## Linear range of an electrostatic force balance, read backwards from data

**The annotated result.** An SOI vibration sensor has a grounded mass $m$ between two force electrodes, each of area $A$ and at distance $d$ from the centred mass. Plate 1 carries $V_B+v$ and plate 2 carries $V_B-v$. While the loop holds the mass at the centre, the feedback acceleration is

$$a=\gamma V_B v,\qquad \gamma=\frac{2\varepsilon A}{m d^2},\qquad |a|\le a_{\max}=\gamma V_B^2\quad\text{for } |v|\le V_B .$$

**The problem.** Infer $d$, $m$ and $a_{\max}$ from the following readings, which are made up for this exercise and rounded as data are.

*Run 1, loop closed.* The bias is $V_B=$ 5 V. The chip is shaken along the sensing axis, and the peak of $v$ is read.

| Peak acceleration (m/s²) | Peak $v$ (V) |
|---|---|
| 5 | 0.30 |
| 10 | 0.59 |
| 20 | 1.20 |
| 30 | 1.80 |
| 40 | 2.38 |

*Run 2, loop open, $v=0$.* The undamped natural frequency $f$ is read at several biases.

| Bias (V) | $f$ (Hz) |
|---|---|
| 0 | 2501 |
| 2 | 2468 |
| 3 | 2430 |
| 4 | 2373 |
| 5 | 2300 |

The standard errors, rounding included, are $\sigma_v=$ 0.01 V and $\sigma_f=$ 1 Hz. They are independent from reading to reading. Accelerations and biases are taken as exact. The layout gives $A=$ 0.32 mm² with an independent relative standard error $r_A$ of 1 %.

**Premises.** The plates are parallel, fringe fields are neglected, and the gaps are evacuated, so $\varepsilon=\varepsilon_0$. The axis is horizontal, and the suspension is linear and relaxed at the centre. The separate sense electrodes are symmetric and carry equal, constant voltages. They therefore exert no net force at the centre and add a constant stiffness there.

### Comments in the margin

**At “two force electrodes”: where does the force come from?** Count the displacement $x$ and the force $F$ positive towards plate 1. At fixed voltages the force is the derivative of the coenergy $\tfrac12\sum CV^2$ with respect to $x$:

$$F=\frac{\varepsilon A}{2}\left[\frac{(V_B+v)^2}{(d-x)^2}-\frac{(V_B-v)^2}{(d+x)^2}\right].$$

Over a common denominator this becomes

$$F=\frac{2\varepsilon A}{(d^2-x^2)^2}\left[(d^2+x^2)V_Bv+d\,x\,(V_B^2+v^2)\right].$$

At $x=0$ the second term vanishes and $F=m\gamma V_Bv$. The squares of $v$ have cancelled without any small-signal approximation.

**At “feedback acceleration”: why does it equal the chip's?** A mass held at the centre moves with the chip. The suspension and the sense electrodes exert no net force there, so $F$ alone supplies $ma$. Damping by relative motion is absent too. Hence peak $v$ is proportional to peak $a$, with slope $s=1/(\gamma V_B)$.

**At “holds the mass at the centre”: what does an offset do?** Suppose the loop holds the mass at $x_0\neq0$. The bracket then contains a term in $v^2$. At $v=V_B$ its ratio to the linear term is $d x_0/(d^2+x_0^2)$, which is $x_0/d$ to first order. Centring is therefore a condition for the linearity.

**At “$|v|\le V_B$”: does linearity stop there?** No: the algebra holds for either sign of $V_B-v$. The bound comes from the drive. If the plate voltages may not be negative, $|v|\le V_B$ follows at once. If both signs are allowed up to a magnitude $V_m$, then $V_B+|v|\le V_m$ and

$$|a|\le\gamma V_B(V_m-V_B).$$

This is largest at $V_B=V_m/2$, where again $|v|=V_B$ at the limit. One plate then carries $2V_B$ and the other zero.

**Run 1 gives $\gamma$.** Minimising $\sum(v_i-sa_i)^2$ gives

$$s=\frac{\sum a_iv_i}{\sum a_i^2},\qquad \sigma_s=\frac{\sigma_v}{\sqrt{\sum a_i^2}}.$$

The second formula follows because $s$ is linear in the independent readings $v_i$. The data yield $s=$ 0.0597 V s²/m and $\gamma=$ 3.35 m s⁻² V⁻². Since $\gamma=1/(sV_B)$, both have the relative error $r_\gamma=\sigma_s/s=$ 0.30 %.

For a straight line through the origin, the expected sum of squared residuals is $4\sigma_v^2$: five readings less one fitted parameter. The sum found is 2.3 $\sigma_v^2$, which is below that expectation.

**Run 2 gives a second combination.** For $v=0$ and small $x$, the force is $F=m\beta V_B^2x$ with $\beta=2\varepsilon A/(md^3)$. It points away from the centre and lowers the stiffness:

$$(2\pi f)^2=\omega_0^2-\beta V_B^2 .$$

The constant $\omega_0^2$ absorbs the suspension and the sense electrodes, so neither needs to be known. Put $y_i=(2\pi f_i)^2$, $u_i=V_{B,i}^2$, $c_i=u_i-\bar u$ and $S=\sum c_i^2$. An unweighted least-squares line has

$$\beta=-\frac{1}{S}\sum c_iy_i,\qquad \sigma_\beta=\frac{8\pi^2\sigma_f}{S}\sqrt{\sum c_i^2f_i^2}.$$

The error uses $\mathrm dy_i=8\pi^2f_i\,\mathrm df_i$, to first order. The result is $\beta=$ 1.52 × 10⁶ s⁻² V⁻², with relative error $r_\beta=$ 0.62 %.

The least-squares fit to run 2 is plotted as $(2\pi f)^2$ against $V_B^2$, with $v=0$ throughout. The readings lie close to a single falling straight line, as the softening law requires. Its slope is $-\beta$, and its intercept at zero bias is the fitted $\omega_0^2$.

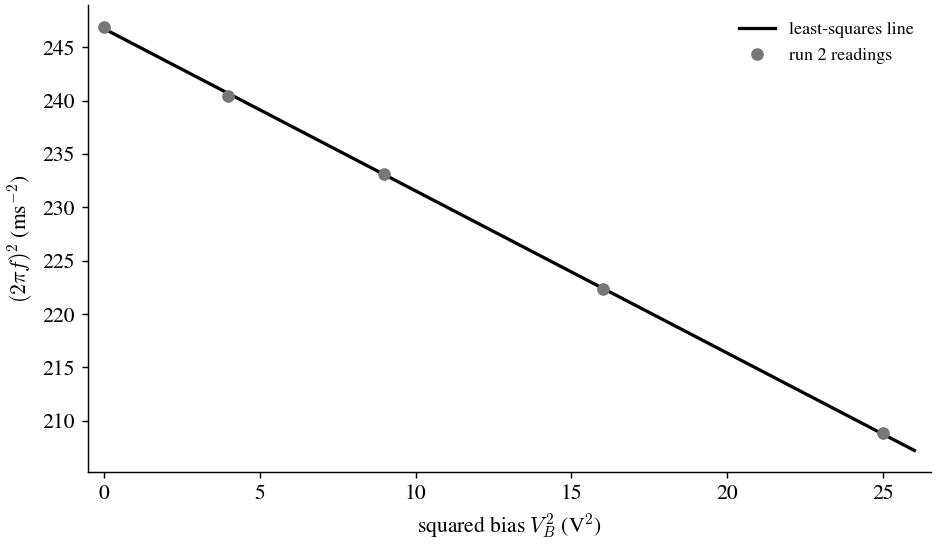

**The ratio is the gap.** Area, mass and permittivity cancel:

$$d=\frac{\gamma}{\beta},\qquad r_d^2=r_\gamma^2+r_\beta^2 .$$

The squares add because the two runs have independent errors. Thus $d=$ 2.20 µm, with standard error 0.015 µm.

**The mass needs the area, and some care with errors.** Eliminating $d$ gives

$$m=\frac{2\varepsilon A}{\gamma d^2}=\frac{2\varepsilon A\beta^2}{\gamma^3},\qquad r_m^2=r_A^2+9r_\gamma^2+4r_\beta^2 .$$

The result is $m=$ 3.48 × 10⁻⁷ kg, with relative error 1.8 %. Treating $\gamma$ and $d$ as independent in the first form would give $r_A^2+5r_\gamma^2+4r_\beta^2$, or 1.7 %. That omits their covariance: $\gamma$ has already been used to find $d$, and an error that raises $\gamma$ also raises $d=\gamma/\beta$.

A common scale error has a different effect from reading scatter. If every true acceleration is $(1+\eta)$ times its stated value, then $\gamma$ and $d$ must be multiplied by $1+\eta$, and $m$ by $(1+\eta)^{-3}$. More readings with the same scale do not reduce this error.

**The limit needs neither gap nor mass.** Substituting $\gamma=1/(sV_B)$ gives

$$a_{\max}=\gamma V_B^2=\frac{V_B}{s}.$$

This is 83.7 m/s², with standard error 0.26 m/s². It lies beyond the largest acceleration in the table; the linear law at $x=0$ justifies the extrapolation.

**Is the centre still stable at the limit?** With the plate voltages frozen, the full force formula gives, for small $x$,

$$\omega^2=\omega_0^2-\beta(V_B^2+v^2).$$

At $v=V_B$ the softening due to the force electrodes is twice that at $v=0$. Subtracting one further $\beta V_B^2$ from the squared angular frequency measured at 5 V leaves a positive $\omega^2$, corresponding to 2080 Hz. The centred equilibrium, with the chip's acceleration balanced, is therefore stable against small displacements even at the end of the linear range.